Dear colleague,

Two dimensionless numbers fix the insertion loss and isolation of your series GaN HEMT switch in the following model. Take the transistor as linear and lumped: a resistance $R$ when on, a capacitance $C$ when off, with no radio-frequency path through the gate or to ground. Source and load match the real line impedance $Z_0$; the time dependence is $e^{j2\pi ft}$.

**Dimensions.** With a series impedance $Z$, a source voltage $V$ gives the load $VZ_0/(2Z_0+Z)$, against $V/2$ without it. The transmission is their ratio,

$$S_{21}=\frac{1}{1+Z/(2Z_0)}.$$

The four quantities $R,C,Z_0,f$ involve two independent units, ohm and second, leaving two groups:

$$r=\frac{R}{2Z_0},\qquad x=4\pi fCZ_0.$$

Thus $Z/(2Z_0)$ is $r$ when on and $-j/x$ when off. Insertion loss $L$ and isolation $I$, both defined as $-20\log_{10}|S_{21}|$ in decibels, are

$$L=20\log_{10}(1+r),\qquad I=10\log_{10}(1+x^{-2}).$$

**Limits.** Put $K=20/\ln 10$, factor out the dominant term in each logarithm, and use $\ln(1+y)=y-y^2/2+O(y^3)$:

$$L=K\begin{cases}r-r^2/2+O(r^3),&r\ll1,\\ \ln r+1/r+O(r^{-2}),&r\gg1,\end{cases}$$

$$I=K\begin{cases}-\ln x+x^2/2+O(x^4),&x\ll1,\\ x^{-2}/2-x^{-4}/4+O(x^{-6}),&x\gg1.\end{cases}$$

The loss crosses from linear to logarithmic at $r=1$, where $L=6.02$ dB. Since $S_{11}=1-S_{21}$, the absorbed power fraction is $1-|S_{11}|^2-|S_{21}|^2=2r/(1+r)^2$, which peaks there at $1/2$.

For small $x$, isolation falls by 20 dB per frequency decade at leading order. Its crossover is $x=1$, where $I=3.01$ dB.

**Scaling.** Assume $R=\rho/W$ and $C=cW$ for gate width $W$, with constant $\rho$ and $c$. Then

$$rx=\frac{f}{f_c},\qquad f_c=\frac{1}{2\pi\rho c},$$

independent of both $W$ and $Z_0$. The two crossovers lie at widths

$$W_r=\frac{\rho}{2Z_0},\qquad W_x=\frac{1}{4\pi fcZ_0}.$$

Because $W_x/W_r=f_c/f$, a window with both $r<1$ and $x<1$ exists for $f<f_c$ and closes at $f_c$. Eliminating $x$ gives the on/off contrast

$$I-L=20\log_{10}\frac{f_c}{f}+10\log_{10}\frac{r^2+(f/f_c)^2}{(1+r)^2}.$$

For $f<f_c$ the last term is negative and vanishes as $W\to0$. The first term is therefore a ceiling, approached at the price of diverging loss.

If you require $L\le L_0$ and $I\ge I_0$, you need $r\le10^{L_0/20}-1$ and $x\le(10^{I_0/10}-1)^{-1/2}$. Multiplying these bounds shows that a suitable width exists up to

$$f_{\max}=f_c\,\frac{10^{L_0/20}-1}{\sqrt{10^{I_0/10}-1}}.$$

**Numbers.** Take $f=10$ GHz and $Z_0=50$ Ω, with assumed values $\rho=2$ Ω·mm and $c=0.25$ pF/mm; the results belong to this model. They give $f_c=318$ GHz, a contrast ceiling of 30.1 dB, $W_r=0.0200$ mm and $W_x=0.637$ mm. These widths lie below, inside and above the window:

| $W$ (mm) | $r$ | $x$ | $L$ (dB) | $I$ (dB) |
|---|---|---|---|---|
| 0.01 | 2 | 0.0157 | 9.54 | 36.1 |
| 0.1 | 0.200 | 0.157 | 1.58 | 16.2 |
| 1 | 0.0200 | 1.57 | 0.172 | 1.48 |

In the middle row, the leading loss term is 1.74 dB and its first correction subtracts 0.174 dB. The leading isolation term is 16.1 dB and its first correction adds 0.107 dB.

A specification of $L_0=1$ dB and $I_0=20$ dB gives $f_{\max}=3.90$ GHz, so no width meets it at your frequency. The narrowest device that meets the loss limit has $W=0.164$ mm and isolates by 12.1 dB at 10 GHz; widening it raises $x$ and lowers the isolation.

Loss and isolation both fall as the gate widens, and between $W_r$ and $W_x$ the loss is already below 6.02 dB while the isolation is still above 3.01 dB. The curves show $L$, $I$ and $I-L$ against $W$ at $f=10$ GHz and $Z_0=50$ Ω, with the assumed $\rho=2$ Ω·mm and $c=0.25$ pF/mm. The contrast approaches its ceiling of 30.1 dB only for widths well below $W_r$, where you pay for it with a loss that grows without bound.

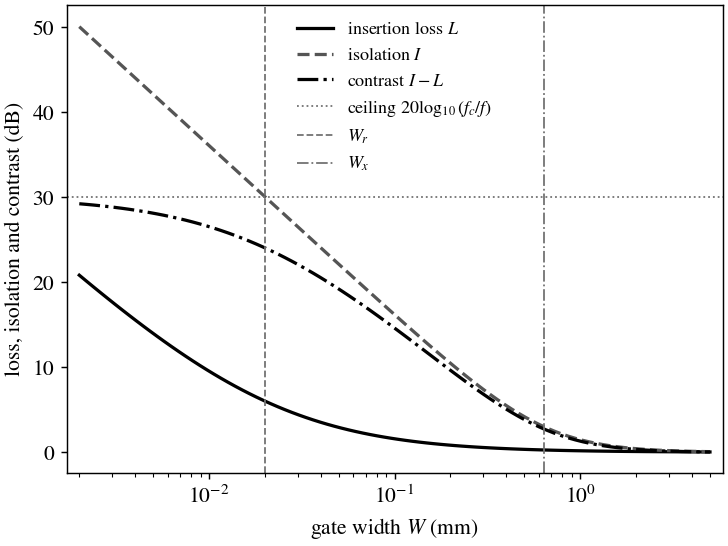

